# Margin comments on the α³ term of the no-pair Dirac–Coulomb energy

**The annotated line.** For two electrons in a spin singlet, the no-pair Dirac–Coulomb energy contains the nonradiative term

$$E^{(3)}=-\left(\frac{\pi}{2}+\frac{5}{3}\right)\alpha^3\,\langle\delta(\mathbf r_{12})\rangle .$$

Hartree atomic units are used, so $c=1/\alpha$. The expectation value is taken with the normalised nonrelativistic wave function, and the nuclei are fixed point charges.

**At "no-pair".** The Hamiltonian is

$$H=h_D(1)+h_D(2)+\Lambda_{++}\frac{1}{r_{12}}\Lambda_{++}.$$

Here $h_D$ is the Dirac operator in the field of the nuclei, and $\Lambda_{++}$ projects both electrons onto its positive-energy states. Transverse photons, virtual pairs and radiative corrections are outside this $H$.

**At "momenta near mc".** Bound electrons have momenta of order 1, whereas $mc=1/\alpha$. To leading order in $\alpha$, a Coulomb exchange with momentum transfer $k\sim1/\alpha$ therefore starts from two electrons at rest at the same point. It leads to free electrons with momenta $\mathbf k$ and $-\mathbf k$, and a second exchange brings them back. Put

$$q=\alpha k,\qquad \varepsilon=\sqrt{1+q^2}.$$

The free projector is $\Lambda_+=(\varepsilon+\boldsymbol\alpha\cdot\mathbf q+\beta)/2\varepsilon$, with Dirac matrices $\boldsymbol\alpha$ and $\beta$. Between rest spinors $\beta$ gives 1 and $\boldsymbol\alpha\cdot\mathbf q$ gives 0. Each electron thus contributes the weight $(1+\varepsilon)/2\varepsilon$, whatever its spin.

**At "second order".** The energy denominator is $2c^2(1-\varepsilon)$, which is negative. The contribution from $k>K$, with $1\ll K\ll1/\alpha$, is

$$\langle\delta(\mathbf r_{12})\rangle\int_{k>K}\frac{d^3k}{(2\pi)^3}\left(\frac{4\pi}{k^2}\right)^2\left(\frac{1+\varepsilon}{2\varepsilon}\right)^2\frac{\alpha^2}{2(1-\varepsilon)}
=-\alpha^3\langle\delta(\mathbf r_{12})\rangle\int_{\alpha K}^{\infty}\frac{(1+\varepsilon)^3}{\varepsilon^2q^4}\,dq .$$

The step uses $1/(1-\varepsilon)=-(1+\varepsilon)/q^2$. The wave function is already antisymmetric, so no separate exchange integral is added.

**At the missing divergence.** The integrand splits algebraically:

$$\frac{(1+\varepsilon)^3}{\varepsilon^2q^4}=\frac{8}{q^4}-\frac{2}{q^2}+f(q),\qquad f(q)=\frac{3+\varepsilon}{\varepsilon(1+\varepsilon)^2}+\frac1{\varepsilon^2}.$$

After integration and multiplication by $-\alpha^3$, the first two parts give $-\frac{8}{3}\frac{1}{K^3}$ and $+2\alpha^2/K$. They are the upper tails of the $\alpha^0$ and $\alpha^2$ energies, and they join the region $k<K$, where the integrand expands in even powers of $\alpha$. The third part is integrable down to $q=0$. Since $0<f\le2$, extending its lower limit to zero changes the energy by at most $2\alpha^4K\langle\delta(\mathbf r_{12})\rangle$, which is of higher order. The $\alpha^3$ coefficient is therefore $-\int_0^\infty f\,dq$.

**At the coefficient.** The second part of $f$ gives $\int_0^\infty dq/(1+q^2)=\pi/2$. In the first part set $q=\sinh t$ and $s=\tanh(t/2)$:

$$\int_0^\infty\frac{3+\varepsilon}{\varepsilon(1+\varepsilon)^2}\,dq=\int_0^1(2-s^2)\,ds=\frac{5}{3} .$$

Both parts are positive, which fixes the negative sign of $E^{(3)}$.

**At the nuclei, which leave no such term.** The one-electron operator $h_D$ retains states of both energy signs. For two hard scatterings of one electron by a nucleus, the weights divided by the energy denominators, in units of $c^2$, add to

$$\frac{1+\varepsilon}{2\varepsilon(1-\varepsilon)}+\frac{\varepsilon-1}{2\varepsilon(1+\varepsilon)}=-\frac{2}{q^2}.$$

This equals the nonrelativistic propagator, so no $\alpha^3$ remainder survives from this process.

**At "hydrogenic 1s²".** With two uncorrelated electrons in the orbital $\sqrt{Z^3/\pi}\,e^{-Zr}$,

$$\langle\delta(\mathbf r_{12})\rangle=\int_0^\infty4\pi r^2\left(\frac{Z^3}{\pi}e^{-2Zr}\right)^2dr=\frac{Z^3}{8\pi}.$$

The term is then −0.129 $(Z\alpha)^3$ hartree.

## A question of response: H₂

**Question.** H₂ is held at $R=$ 1.4 bohr. How does $E^{(3)}$ respond when one of the following is changed and everything else is kept?

1. The bond is stretched to 1.5 bohr.
2. The orbital exponent is raised to 1.3 bohr⁻¹.
3. The singlet is replaced by the triplet made from the same two orbitals.
4. The speed of light in the Hamiltonian is doubled.

**The model.** Take the Heitler–London singlet

$$\psi=\frac{a(1)b(2)+b(1)a(2)}{\sqrt{2(1+S^2)}},$$

where $a$ and $b$ are 1s functions on the two nuclei with an assumed exponent $\zeta=$ 1.2 bohr⁻¹. With $w=\zeta R$, their overlap is $S(w)=e^{-w}(1+w+w^2/3)$. The product $a^2b^2$ is an overlap density with doubled exponent, whence

$$\langle\delta(\mathbf r_{12})\rangle=\frac{2}{1+S^2}\int a^2b^2\,d^3r=\frac{\zeta^3}{4\pi}\,g(w),\qquad g(w)=\frac{S(2w)}{1+S(w)^2}.$$

At $R=0$ this becomes $\zeta^3/8\pi$, the 1s² value for $Z=\zeta$. At the starting geometry the model gives $\langle\delta(\mathbf r_{12})\rangle=$ 0.0267 bohr⁻³ and $E^{(3)}=$ −3.35 × 10⁻⁸ hartree. These values, and the responses below, belong to the model wave function.

### First by reasoning

The coefficient is fixed, so the response is that of $\alpha^3$ times the probability density for the electrons to coincide. The logarithmic slope of $g$ is

$$\sigma=\frac{d\ln g}{d\ln w}=-\lambda(2w)+\frac{2S^2}{1+S^2}\lambda(w),\qquad \frac{1}{\lambda(x)}=\frac{3}{x^2}+\frac{1}{1+x}.$$

**Stretching.** The function $\lambda$ increases with $x$, and $2S^2/(1+S^2)<1$ for $w>0$. Hence $\sigma<0$: stretching separates the orbitals, reduces coincidence and makes $E^{(3)}$ less negative. Here $\sigma=$ −1.58. To first order, $|E^{(3)}|$ changes by $\sigma\,\Delta R/R$, which is −11.3 %.

**Contraction.** A larger $\zeta$ compresses each orbital but also reduces their overlap. The factor $\zeta^3$ adds three to the slope $\sigma$. The sum is 1.42, which is positive, so compression wins and $E^{(3)}$ becomes more negative. To first order, $|E^{(3)}|$ changes by 11.8 %.

**Triplet.** The spatial function $a(1)b(2)-b(1)a(2)$ vanishes at $\mathbf r_1=\mathbf r_2$. The contact term disappears, and this contribution to the energy rises to zero.

**Faster light.** Doubling $c$ halves $\alpha$ and leaves the nonrelativistic wave function unchanged. The term shrinks to one eighth of its value, so its energy rises.

### Then by calculation

The full formula for $g$ replaces the first-order estimates. In the table, $\Delta E$ is the new $E^{(3)}$ minus the starting one, so a positive value means a rise in energy.

| Change | New $E^{(3)}$ / nanohartree | $\Delta E$ / nanohartree | Change of the magnitude / % |
|---|---:|---:|---:|
| Bond stretched | −29.9 | 3.66 | −10.9 |
| Exponent raised | −37.2 | −3.70 | 11.0 |
| Singlet to triplet | 0 | 33.5 | −100 |
| Speed of light doubled | −4.19 | 29.3 | −87.5 |

The calculated signs agree with the four predictions. In the first two rows, the difference from the estimates comes from the curvature of $\zeta^3g(\zeta R)$ over the finite change.

How far can the orbitals contract before the loss of overlap outweighs their compression? The plot shows $E^{(3)}$ of the model singlet against $\zeta$, with the bond held at $R=$ 1.4 bohr or 1.5 bohr. At the shorter bond the term is most negative at $\zeta=$ 1.77 bohr⁻¹ and weakens beyond it, while the curve for the stretched bond lies higher throughout.

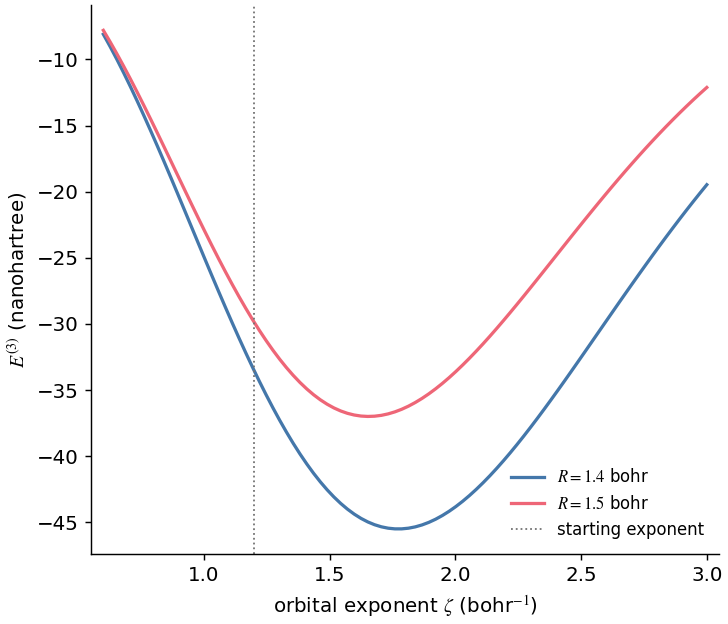

